SECONDARY ENHANCEMENT IN A THIN FILM: LIMITS AND SCALING

1. Model and conventions

Film thickness t, lateral radius R. A line of element j is emitted isotropically and uniformly in depth. Rays are straight, nothing returns from outside the film, and a photon counts as removed at its first interaction.

m = linear attenuation coefficient of the film for the line.
τ_i = part of m due to photoionisation of a chosen inner shell of element i.
ρ = m − τ_i = all other removal.
P_i = probability that an emitted photon ionises that shell of i inside the film.
κ = line photons emitted per vacancy made in i by the primary beam.
η = κP_i = secondary vacancies in i per primary vacancy: the relative enhancement. One generation is counted.

Logarithms are natural; γ = 0.5772 is Euler's constant. For x > 0,
E_n(x) = ∫₀¹ uⁿ⁻² exp(−x/u) du.

Setting: a 200 nm Cu–Co multilayer, treated as a homogeneous mixed film. It is a model in which a Cu line is assumed to ionise an inner shell of Co (element i). Assumed parameters: m = 1600 cm⁻¹, τ_i = 1200 cm⁻¹, κ = 0.4. The numbers below belong to this model.

2. Dimensional analysis

t, R, 1/m and 1/τ_i are lengths, so three independent ratios remain. Of the removed photons, a fraction τ_i/m ionises i. Hence

P_i = (τ_i/m) A(x, b),  x = mt,  b = mR,

with A the probability of removal inside the film. Composition enters A through m alone.

3. Wide film, any thickness (b → ∞)

Let z be the distance to the face towards which the photon travels, and u = |cos θ| measured from the film normal. The path to the face is z/u. For isotropic emission u is uniform on (0, 1); for uniform emission z is uniform on (0, t). Averaging over z first:

A = ∫₀¹ [1 − (u/x)(1 − exp(−x/u))] du
  = 1 − [1/2 − E₃(x)]/x.

4. Small x: the logarithm

Expanding the exponential before integrating gives A ≈ (x/2)∫₀¹ du/u, which diverges at grazing directions. Attenuation cuts the divergence off at u of order x. To get the constant, use

E₃″ = E₁,  E₃(0) = 1/2,  E₃′(0) = −1,
E₁(x) = −γ − ln x + x − x²/4 + …

Two integrations give

E₃ = 1/2 − x + (x²/2)(3/2 − γ − ln x) + x³/6 − x⁴/48 + …

Therefore

A = (x/2)Λ + x²/6 − x³/48 + …,  Λ = 3/2 − γ − ln x,

and the thin-film law is

P_i ≈ (τ_i t/2)[3/2 − γ − ln(mt)].

At fixed composition and κ, η vanishes as t ln(1/t), not as t. The first correction, relative to the leading term, is x/(3Λ).

Local exponent: since dΛ/d ln t = −1,

d ln η/d ln t = 1 − 1/Λ.

It tends to 1 only logarithmically as t → 0.

5. Large x: saturation

In E₃ put u = 1/(1 + s/x). The leading term at large x is exp(−x)/x, so

A ≈ 1 − 1/(2x) + exp(−x)/x²,
P_i ≈ (τ_i/m)[1 − 1/(2mt)].

The deficit 1/(2x) is escape through the two faces. This limit keeps the premise of uniform emission.

6. Crossover in thickness

Define it by A = 1/2. The root is x = 0.636, or t = 3980 nm in the model.

The leading thin-film term has its maximum at Λ = 1, that is at x = exp(1/2 − γ) = 0.926. Beyond this point it falls, whereas A rises with x because every path lengthens. The leading term therefore cannot be continued past its maximum.

x = mt is varied for a wide film (b → ∞), with A drawn from the full formula and from the leading thin-film term (x/2)Λ. The curves merge at small x, but at the crossover x = 0.636 the leading term already lies below the full A. Past x = 0.926 it turns down while the full A keeps rising.

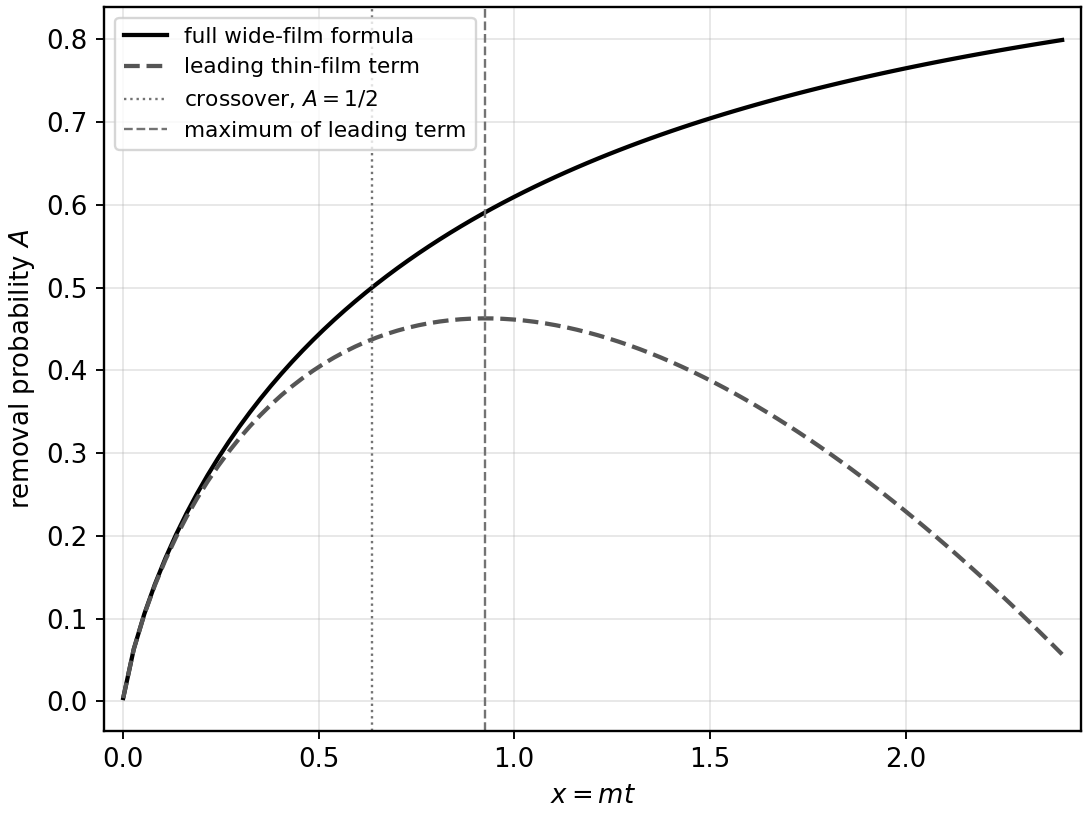

7. Finite radius: what "wide" means

Take emission on the axis of a disc with t ≪ R and x ≪ 1. A ray with u < z/R meets the rim first, after a path R to leading order in z/R. Its removal probability is 1 − exp(−mR) instead of 1 − exp(−mz/u). With r = z/u the loss is

z ∫_R^∞ [exp(−mR) − exp(−mr)] dr/r² = mz E₁(mR).

The depth average replaces z by t/2:

A ≈ (x/2)[3/2 − γ − ln x − E₁(b)].

Large b: E₁(b) ≈ exp(−b)/b, and the wide-film law returns. The condition is R ≫ 1/m; R ≫ t does not suffice.

Small b: E₁(b) ≈ −γ − ln b + b, so

P_i ≈ (τ_i t/2)[3/2 + ln(R/t) − mR].

The radius now cuts off the logarithm, and m drops out of the leading term. At fixed R the law is still t ln(1/t).

Crossover: the two leading brackets are equal at R* = exp(−γ)/m, which is 3510 nm in the model.

8. Strength of the absorber

Keep x ≪ 1, b → ∞, and vary τ_i at fixed ρ and t. Expand ln m = ln(ρ + τ_i).

τ_i ≪ ρ:  P_i ≈ (τ_i t/2)[3/2 − γ − ln(ρt) − τ_i/ρ].
τ_i ≫ ρ:  P_i ≈ (τ_i t/2)[3/2 − γ − ln(τ_i t) − ρ/τ_i].

In the first regime P_i is linear in τ_i to leading order. In the second the absorber sets its own cutoff. The leading forms cross at τ_i = ρ. The model has τ_i/ρ = 3, on the absorber-dominated side.

Variation of ρ at fixed τ_i uses the same two forms: small ρ lowers the bracket by ρ/τ_i, and large ρ lowers it as −ln(ρt), as long as mt ≪ 1.

9. Emission ratio

η = κP_i is linear in κ for small and large κ, with no correction within one generation. Secondary and primary vacancies are equal in number at κ = 1/P_i. For the wide 200 nm film this is κ = 19.0, against the assumed 0.4.

10. Numbers for the model film

At t = 200 nm:

x = 0.0320
Λ = 4.36
leading law: P_i = 0.0524
full wide-film formula: P_i = 0.0525
first correction relative to the leading term: 0.24 %
enhancement from the full formula: η = 2.10 %
local exponent of the leading law: 0.771

Thickness series, wide film, same m, τ_i and κ:

t (nm) | mt | P_i, leading law | P_i, full | η, full (%)
20 | 0.00320 | 0.00800 | 0.00800 | 0.320
200 | 0.0320 | 0.0524 | 0.0525 | 2.10
2000 | 0.320 | 0.247 | 0.260 | 10.4

Scaling η in proportion to t from 200 nm down to 20 nm gives too small a value. The full formula exceeds that estimate by a factor 1.52.

Finite disc: for R = 2000 nm and emission on the axis, b = 0.320 and E₁(b) = 0.858. The bracket falls from 4.36 to 3.51, and the leading-law enhancement from 2.10 % to 1.68 %. The 200 nm film is thin in both cases, but the disc is not wide in the sense of section 7.

11. Summary of regimes

mt ≪ 1, mR ≫ 1:  η ≈ κ(τ_i t/2)[3/2 − γ − ln(mt)]
mR ≪ 1, t ≪ R, emission on the axis:  η ≈ κ(τ_i t/2)[3/2 + ln(R/t)]
mt ≫ 1, mR → ∞:  η ≈ κ(τ_i/m)[1 − 1/(2mt)]